# How to read an error plot with two approximations

Two questions need separate answers: which approximation has the smaller total error, and which is better for the quantity you need?

The example is a model with two electrons shared between a bonding orbital $g$ and an antibonding orbital $u$. The approximated object is the three-particle density matrix $\gamma_3$. Its diagonal elements are the probabilities of finding three given spin orbitals occupied together. Two electrons can't fill three spin orbitals, so the exact $\gamma_3$ is zero and anything an approximation predicts is error.

The options are:

- **Products only:** build $\gamma_3$ from the one-particle density matrix $\gamma_1$, as if the electrons were uncorrelated.
- **Pair-corrected:** add products of $\gamma_1$ with $\lambda_2$, the part of the pair density matrix that $\gamma_1$ alone misses.

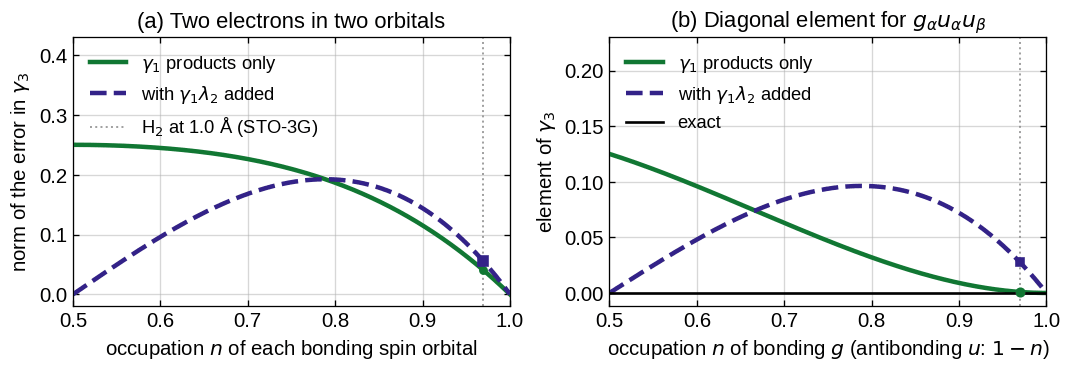

**1. Read the horizontal axis as physics.** At the right edge, both electrons sit in $g$. At the left edge, $g$ and $u$ are equally occupied, as in a hydrogen molecule pulled apart. Correlation grows from right to left.

**2. Find the crossing in (a).** To its left the pair-corrected option has the smaller total error, and at the left edge it is exact. To its right, products only wins.

**3. Find the crossing in (b).** This panel follows one element, with one electron in $g$ and two in $u$. Its crossing lies further left. Between the two crossings, the option that is better overall is worse for this element.

**4. Work out what the norm hides.** Four diagonal elements contribute: two of type $guu$, with equal errors $x$, and two of type $ggu$, with equal errors $y$. Hence

$$\text{norm}^2 = 2x^2 + 2y^2 .$$

At $n=0.7$, the data behind the curves give:

| Option | Norm, from (a) | $\lvert x\rvert$, from (b) | $\lvert y\rvert$, calculated |
|---|---|---|---|
| Products only | 0.226 | 0.063 | 0.147 |
| Pair-corrected | 0.168 | 0.084 | 0.084 |

The correction slightly harms $guu$ but helps $ggu$ much more, so the total falls.

**5. Repeat this at the dotted line.** It marks H$_2$ at 1.0 Å, calculated in the minimal STO-3G basis. In (b), the green marker almost touches the exact line, so nearly all of its error in (a) comes from $ggu$. The pair correction turns that $ggu$ error from about $+0.03$ to about $-0.03$, which gains almost nothing, and lifts the blue marker in (b) well off zero. The total error rises. The missing piece is the three-particle term $\lambda_3$, which would cancel the remainder even though no three electrons are present.

**Choosing between them.** For the whole of $\gamma_3$, use the pair correction below $n\approx0.79$ and products only above it. For $guu$ alone, switch at $n\approx0.67$ instead. For $ggu$ alone, the pair correction is better at every $n$ below 1, though barely so near the right edge. With more electrons the exact $\gamma_3$ is no longer zero, and the crossings have to be found anew.